**Q:** I'm testing a code that displaces the vector potential of a plane wave. If an $A_z$ appears that wasn't there before, how do I decide whether it comes from the generator or from a bug that writes in a fixed pattern $f(z)$ multiplied by the total displacement, $A_z=s\,f(z)$?

**A:** Two runs in the 3000 Å cube will do it. The curves are analytic results for a classical vacuum wave of energy $\hbar\omega$, one wavelength per cube side, travelling along $z$ and polarised along $x$, with zero scalar potential. $\mathbf P$ is the canonical field momentum; $\mathbf G$ is the one built from $\mathbf E\times\mathbf B$.

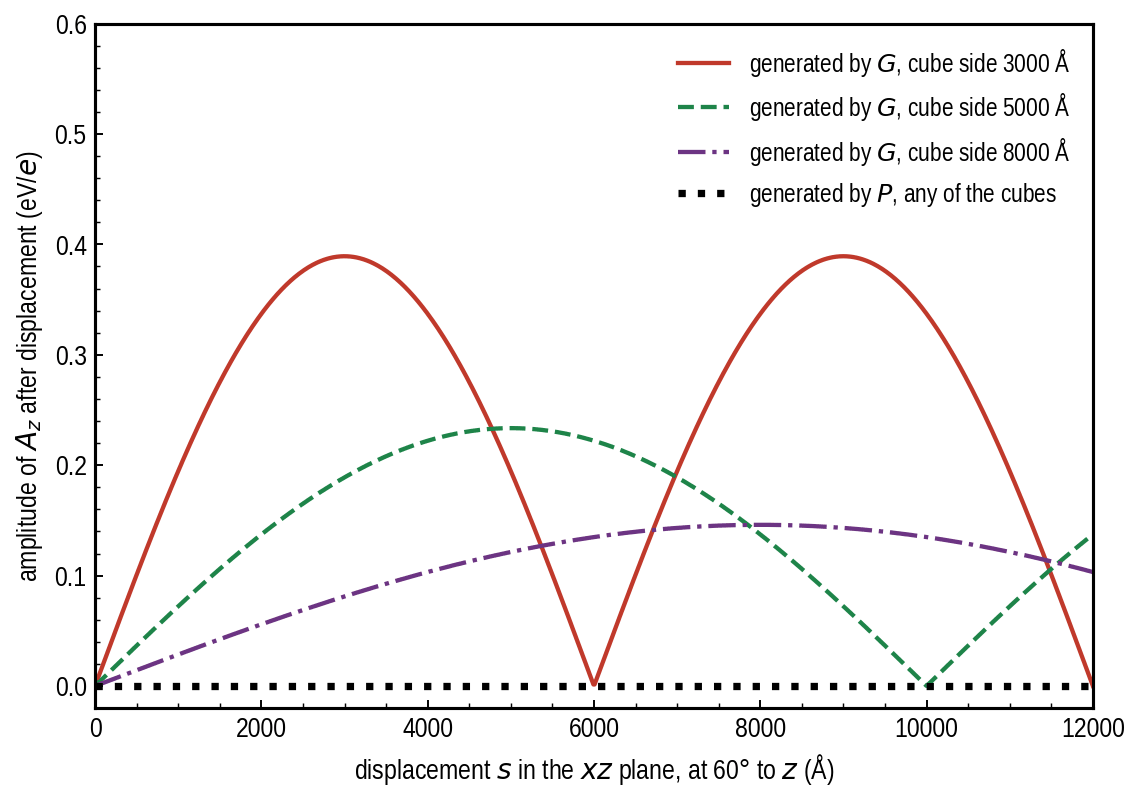

**Run 1: $s=1000$ Å.** The red curve is at about 0.19 eV/$e$, the dotted line at zero. No $A_z$ means your code behaves like $\mathbf P$. An amplitude near 0.19 fits $\mathbf G$, but also a bug of the right strength.

**Run 2: the displacement where red first comes back to the dotted line.** Read it off and multiply 0.19 eV/$e$ by that distance over 1000 Å. That is the bug's prediction, and it lies far above the top of the axis. $\mathbf G$ predicts zero.

The return has a simple cause. $\mathbf G$ shifts the wave and adds a gauge term, and each small step contributes an $A_z$ whose phase follows the moving wave. At 60° to $z$, the wave advances by $s\cos 60^\circ=s/2$. Halve your reading and compare it with the cube side: the contributions have run through one full cycle and cancel. The bug's $A_z$ keeps the phase of $f(z)$ throughout, so it only grows with $s$.

Don't skip run 1, since at the return point $\mathbf P$ and $\mathbf G$ agree.

Two precautions:

- Compare $A_z$ itself, not $\mathbf B$. An $A_z$ that varies only along $z$ has no curl, so $\mathbf B$ looks right in every case.
- Switch off any Coulomb-gauge projection. It removes this longitudinal $A_z$, and $\mathbf G$ then passes for $\mathbf P$.